\section*{Question}

A tungsten film at 400 K is etched in a flowing, activated gas. Fluorine atoms reach it at a partial pressure of 1 Pa, and $\mathrm{F_2}$ molecules are present at 10 Pa. The two species are not in equilibrium with each other, and the film exchanges fluorine with the atoms alone. Which pressure of $\mathrm{F_2}$ would give the film the same fluorine potential? How far does that potential lie above the one I would calculate from the actual $\mathrm{F_2}$ pressure?

\section*{Answer}

Write X for the atom and $\mathrm{X_2}$ for the molecule. The equivalent, or virtual, molecular pressure is
\begin{equation}
p_{\mathrm{virt}}=\frac{p_{\mathrm X}^2}{K_d(T)},
\label{eq:main}
\end{equation}
where $K_d$ is the value that $p_{\mathrm X}^2/p_{\mathrm{X_2}}$ takes when $\mathrm{X_2}\rightleftharpoons 2\mathrm X$ is in equilibrium at $T$. The derivation follows, first for any solid, then for etching.

\subsection*{Premises}

\begin{enumerate}
\item X and $\mathrm{X_2}$ form an ideal gas mixture. Gas and solid have the same temperature $T$.
\item The flow and the activation hold $p_{\mathrm X}$ and $p_{\mathrm{X_2}}$ fixed. These two pressures are independent, because the reaction $\mathrm{X_2}\rightleftharpoons2\mathrm X$ is not in equilibrium in the gas.
\item The solid takes up and releases the element X as atoms. Uptake of $\mathrm{X_2}$ and its release from the surface are both blocked.
\item The mechanical pressure on the solid is fixed.
\end{enumerate}

Chemical potentials $\mu$ are per mole of the species named, and $p^\circ$ is the standard pressure.

\subsection*{Step 1: potentials in the gas}

At constant temperature $d\mu=V_m\,dp$, and an ideal gas has $V_m=RT/p$. In an ideal mixture each species has the potential it would have alone at its partial pressure. Integration from $p^\circ$ to $p_i$ gives
\begin{equation}
\mu_i(T,p_i)=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}

\subsection*{Step 2: the dissociation constant}

Consider a separate vessel at the same $T$ in which dissociation has reached equilibrium, with pressures $\hat p_{\mathrm X}$ and $\hat p_{\mathrm{X_2}}$. There $2\mu_{\mathrm X}=\mu_{\mathrm{X_2}}$. Inserting \eqref{eq:mu} and collecting the logarithms gives
\begin{equation}
RT\ln\frac{\hat p_{\mathrm X}^2}{\hat p_{\mathrm{X_2}}\,p^\circ}
=-\Delta G_d^\circ,\qquad
\Delta G_d^\circ=2\mu_{\mathrm X}^\circ-\mu_{\mathrm{X_2}}^\circ .
\end{equation}
Hence
\begin{equation}
K_d(T)\equiv\frac{\hat p_{\mathrm X}^2}{\hat p_{\mathrm{X_2}}}
=p^\circ\exp\!\left(-\frac{\Delta G_d^\circ}{RT}\right).
\label{eq:Kd}
\end{equation}
With this convention $K_d$ has the dimension of a pressure. It depends on $T$ alone, so it can be used for the activated gas even though the pressures in that gas do not satisfy the equilibrium relation.

\subsection*{Step 3: what the solid responds to}

Let $G_s$ be the Gibbs energy of the solid, $n_{\mathrm X}$ the amount of X in it, and $\mu_{\mathrm X}^s=\partial G_s/\partial n_{\mathrm X}$. Moving $dn$ moles of atoms from the gas into the solid changes the total Gibbs energy by
\begin{equation}
dG=\left(\mu_{\mathrm X}^s-\mu_{\mathrm X}\right)dn .
\end{equation}
Since $dn$ can have either sign, equilibrium under the constraint of premise 3 requires
\begin{equation}
\mu_{\mathrm X}^s=\mu_{\mathrm X}(T,p_{\mathrm X}).
\label{eq:atomeq}
\end{equation}
The actual $p_{\mathrm{X_2}}$ does not enter this condition.

Now replace the atoms by a notional reservoir of ideal $\mathrm{X_2}$ at pressure $p'$. It is joined to the solid by a channel that passes $\mathrm{X_2}$ and transmits no mechanical pressure, so premise 4 still holds. One mole of $\mathrm{X_2}$ supplies two moles of X, and equilibrium requires
\begin{equation}
2\mu_{\mathrm X}^s=\mu_{\mathrm{X_2}}(T,p').
\label{eq:moleq}
\end{equation}
The two reservoirs impose the same potential on the solid when
\begin{equation}
2\mu_{\mathrm X}(T,p_{\mathrm X})=\mu_{\mathrm{X_2}}(T,p').
\label{eq:match}
\end{equation}

\subsection*{Step 4: solving for the pressure}

Insert \eqref{eq:mu} on both sides of \eqref{eq:match}:
\begin{equation}
2\mu_{\mathrm X}^\circ+2RT\ln\frac{p_{\mathrm X}}{p^\circ}
=\mu_{\mathrm{X_2}}^\circ+RT\ln\frac{p'}{p^\circ}.
\end{equation}
Moving $\mu_{\mathrm{X_2}}^\circ$ to the left and exponentiating gives
\begin{equation}
p'=\frac{p_{\mathrm X}^2}{p^\circ}
\exp\!\left(\frac{\Delta G_d^\circ}{RT}\right)
=\frac{p_{\mathrm X}^2}{K_d},
\end{equation}
where the last step uses \eqref{eq:Kd}. This is \eqref{eq:main}. The solution is unique because the logarithm increases strictly with $p'$.

\subsection*{Step 5: excess over the actual molecular gas}

Define the excess per mole of $\mathrm{X_2}$ as
\begin{equation}
\Delta=2\mu_{\mathrm X}(T,p_{\mathrm X})-\mu_{\mathrm{X_2}}(T,p_{\mathrm{X_2}}).
\end{equation}
By \eqref{eq:match} the first term equals $\mu_{\mathrm{X_2}}(T,p_{\mathrm{virt}})$. The standard potentials then cancel, and
\begin{equation}
\Delta=RT\ln\frac{p_{\mathrm{virt}}}{p_{\mathrm{X_2}}}
=RT\ln\frac{p_{\mathrm X}^2}{K_d\,p_{\mathrm{X_2}}}.
\label{eq:excess}
\end{equation}
Per mole of X the excess is $\Delta/2$. It is positive when the gas holds more atoms than dissociation equilibrium with the actual $\mathrm{X_2}$ would give, and zero at that equilibrium.

Equation \eqref{eq:excess} also shows why premise 3 is needed. If the solid were in equilibrium with both species, \eqref{eq:atomeq} and \eqref{eq:moleq} with $p'=p_{\mathrm{X_2}}$ would hold together, and their difference would give $\Delta=0$. For $\Delta\neq0$ no state of the solid satisfies both.

At fixed mole fractions $x_{\mathrm X}$ and $x_{\mathrm{X_2}}$ and total pressure $p$, the ratio in the logarithm is $x_{\mathrm X}^2\,p/(K_d\,x_{\mathrm{X_2}})$. Diluting the gas by lowering $p$ at constant composition therefore lowers $\Delta$.

\subsection*{Check on an explicit solid}

Take a surface with one kind of site, each empty or holding one X, without interaction between sites. Let $\vartheta$ be the occupied fraction and $\varepsilon$ the molar free energy of an occupied site relative to an empty one, without the entropy of arrangement. Per mole of sites,
\begin{equation}
G_s=\varepsilon\vartheta+RT\left[\vartheta\ln\vartheta+(1-\vartheta)\ln(1-\vartheta)\right],
\end{equation}
and differentiation gives
\begin{equation}
\mu_{\mathrm X}^s=\varepsilon+RT\ln\frac{\vartheta}{1-\vartheta}.
\end{equation}
Condition \eqref{eq:atomeq} for atoms and condition \eqref{eq:moleq} for molecules become
\begin{align}
\left.\frac{\vartheta}{1-\vartheta}\right|_{\mathrm{atoms}}
&=\frac{p_{\mathrm X}}{p^\circ}\,e^{(\mu_{\mathrm X}^\circ-\varepsilon)/RT},\\
\left.\frac{\vartheta}{1-\vartheta}\right|_{\mathrm{molecules}}
&=\sqrt{\frac{p'}{p^\circ}}\;e^{(\mu_{\mathrm{X_2}}^\circ/2-\varepsilon)/RT}.
\end{align}
Setting $p'=p_{\mathrm X}^2/K_d$ in the second line turns it into the first. The coverages agree for every $\varepsilon$, so the equivalence does not depend on how strongly the surface binds X.

\subsection*{Step 6: from potential to etching limit}

Let a pure metal M form a gaseous product P $=\mathrm{MX}_n$, also ideal, by
\begin{equation}
\mathrm M(s)+n\,\mathrm X(g)\rightleftharpoons\mathrm{MX}_n(g).
\end{equation}
The driving force, counted positive for etching, is
\begin{equation}
A=\mu_{\mathrm M}+n\mu_{\mathrm X}-\mu_{\mathrm P}
=\mu_{\mathrm M}+\frac n2\,\mu_{\mathrm{X_2}}(T,p_{\mathrm{virt}})-\mu_{\mathrm P}.
\label{eq:aff}
\end{equation}
The second form follows from \eqref{eq:match} and holds at any product pressure, so it applies while etching is in progress. It is the driving force of $\mathrm M+\frac n2\mathrm{X_2}\rightleftharpoons\mathrm{MX}_n$ evaluated at $p_{\mathrm{virt}}$. Compared with the same expression at the actual $p_{\mathrm{X_2}}$, it is larger by $n\Delta/2$ per mole of M.

Etching reaches its thermodynamic limit at $A=0$. Solving \eqref{eq:aff} for the product pressure at that point gives
\begin{equation}
p_{\mathrm P}=K_M\,p_{\mathrm{virt}}^{\,n/2},
\end{equation}
where $K_M(T)$ is the equilibrium value of $p_{\mathrm P}/p_{\mathrm{X_2}}^{\,n/2}$ for the molecular reaction. Dividing by the limit for the actual molecular gas removes $K_M$:
\begin{equation}
\frac{p_{\mathrm P}^{\mathrm{atoms}}}{p_{\mathrm P}^{\mathrm{molecules}}}
=\left(\frac{p_{\mathrm{virt}}}{p_{\mathrm{X_2}}}\right)^{n/2}
=\exp\!\left(\frac{n\Delta}{2RT}\right).
\label{eq:ratio}
\end{equation}
A volatility diagram drawn against $\ln p_{\mathrm{X_2}}$ can thus be read for atoms by entering it at $\ln p_{\mathrm{virt}}$.

\subsection*{Step 7: $K_d$ from molecular parameters}

For $N$ ideal particles with single-particle partition function $q$, the potential per particle is $-k_BT\ln(q/N)$. With $N=pV/k_BT$ and $z=q/V$ it becomes $-k_BT\ln(z\,k_BT/p)$. Twice the atomic potential equals the molecular one at equilibrium, so
\begin{equation}
K_d=k_BT\,\frac{z_{\mathrm X}^2}{z_{\mathrm{X_2}}}.
\label{eq:Kz}
\end{equation}

Place the zero of energy at two separated atoms at rest in their lowest level. Let the atom have mass $m$, a lower level of degeneracy 4 and an upper level of degeneracy 2 at energy $\delta$. Then
\begin{equation}
z_{\mathrm X}=\frac{g}{\Lambda^3},\qquad
g=4+2e^{-\delta/k_BT},\qquad
\Lambda=\frac{h}{\sqrt{2\pi mk_BT}} .
\end{equation}

Let the molecule have one electronic state, bond length $r$, harmonic quantum $h\nu$ and dissociation energy $D_0$ from its vibrational ground level. Its mass $2m$ gives the translational factor $2^{3/2}/\Lambda^3$. Rotation is treated classically. The phase-space integral of a rotor with moment of inertia $I=mr^2/2$ is $8\pi^2Ik_BT/h^2$, and half of it counts, because exchanging the identical atoms gives the same configuration:
\begin{equation}
q_r=\frac{4\pi^2Ik_BT}{h^2}=\frac{mr^2k_BT}{2\hbar^2}.
\end{equation}
The vibrational levels, counted from the ground level, form a geometric series:
\begin{equation}
q_v=\sum_{v=0}^{\infty}e^{-vh\nu/k_BT}=\frac{1}{1-e^{-h\nu/k_BT}} .
\end{equation}
Nuclear-spin factors are the same for two atoms and for the classically rotating molecule, so they cancel. With $z_{\mathrm{X_2}}=2^{3/2}\Lambda^{-3}q_rq_v\,e^{D_0/k_BT}$, equation \eqref{eq:Kz} gives
\begin{equation}
K_d=\frac{k_BT\,g^2}{2^{3/2}\Lambda^3q_rq_v}\,e^{-D_0/k_BT}.
\label{eq:Kmodel}
\end{equation}

The temperature dependence follows by differentiation. The factors $k_BT$, $\Lambda^{-3}$ and $1/q_r$ together vary as $T^{3/2}$, so
\begin{equation}
\eta\equiv k_BT^2\frac{d\ln K_d}{dT}
=D_0+\frac32k_BT+\frac{4\delta e^{-\delta/k_BT}}{g}-\frac{h\nu}{e^{h\nu/k_BT}-1}.
\label{eq:eta}
\end{equation}
Since $e^y>1+y$ for $y>0$, the last term is smaller in magnitude than $k_BT$, and $\eta$ is positive. At fixed $p_{\mathrm X}$,
\begin{equation}
\frac{d\ln p_{\mathrm{virt}}}{dT}=-\frac{\eta}{k_BT^2}<0 ,
\end{equation}
so warming gas and solid together lowers the virtual pressure.

\subsection*{Numerical illustration: a model of F atoms etching W}

The conditions are those of the question: $T=$ 400 K, $p_{\mathrm X}=$ 1 Pa and $p_{\mathrm{X_2}}=$ 10 Pa. The atomic mass is 19 amu. The remaining parameters are assumed for a model halogen: $D_0=$ 1.6 eV, $h\nu=$ 0.11 eV, $r=$ 1.4 \AA{} and $\delta=$ 0.05 eV, with the level degeneracies of step 7. The assumed product is $\mathrm{WF_6}$, so $n=6$. The results are those of this model.

\begin{enumerate}
\item The ingredients of \eqref{eq:Kmodel} are $\Lambda=$ 0.200 \AA, $g=$ 4.47, $q_r=$ 154 and $q_v=$ 1.04. They give $K_d=$ 2.10 × 10⁻¹⁰ Pa.
\item Equation \eqref{eq:main} gives $p_{\mathrm{virt}}=$ 4.76 × 10⁹ Pa.
\item Equation \eqref{eq:excess} gives $\Delta=$ 66.5 kJ per mole of $\mathrm{F_2}$, or 33.2 kJ per mole of F.
\item The driving force for etching is larger by $3\Delta=$ 199 kJ per mole of W than the actual $\mathrm{F_2}$ pressure would give. By \eqref{eq:ratio} the limiting product pressure is raised by a factor of 1.08 × 10²⁶.
\end{enumerate}

The virtual pressure exceeds the sum of the two actual partial pressures, 11 Pa. It expresses a chemical potential on the scale of an ideal $\mathrm{F_2}$ gas, and the film carries no such mechanical load. Likewise, the factor in item 4 compares two equilibrium limits and is not a ratio of etch rates.

For comparison, atoms in equilibrium with the actual $\mathrm{F_2}$ would have the pressure $\sqrt{K_dp_{\mathrm{X_2}}}=$ 4.58 × 10⁻⁵ Pa. The supplied atom pressure is larger by a factor of 2.18 × 10⁴, and the square of this factor is $p_{\mathrm{virt}}/p_{\mathrm{X_2}}$.

The dissociation energy enters through an exponential. Raising the assumed $D_0$ by 0.1 eV multiplies $p_{\mathrm{virt}}$ by 18.2 and adds 9.65 kJ/mol to $\Delta$. From \eqref{eq:eta}, $\ln p_{\mathrm{virt}}$ falls at a rate of 0.120 per kelvin at this temperature when $p_{\mathrm X}$ is held fixed.

The virtual pressure falls steeply as gas and film are warmed together, and it meets the actual $\mathrm{F_2}$ pressure, where $\Delta=0$, at a higher temperature when more atoms are supplied. The curves show $p_{\mathrm{virt}}$ against $T$ for atom pressures held at 0.1, 1 and 10 Pa, with the molecular parameters of the model unchanged; the horizontal line marks $p_{\mathrm{X_2}}=$ 10 Pa.

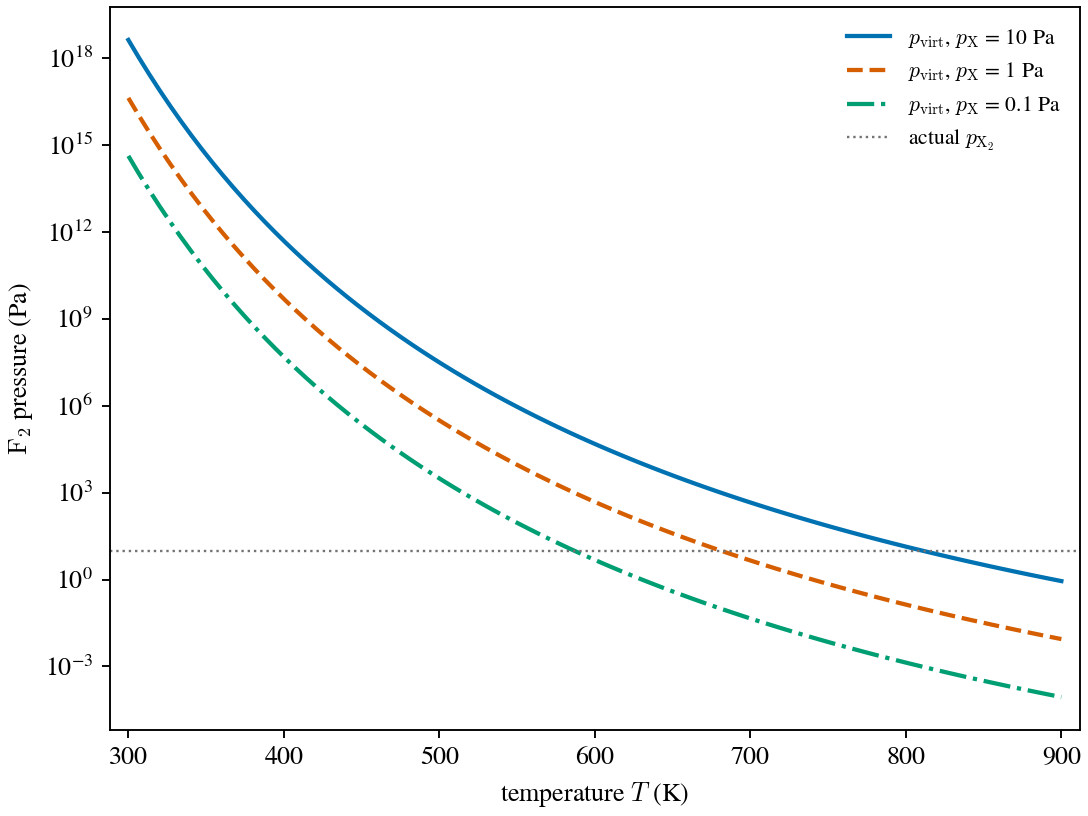

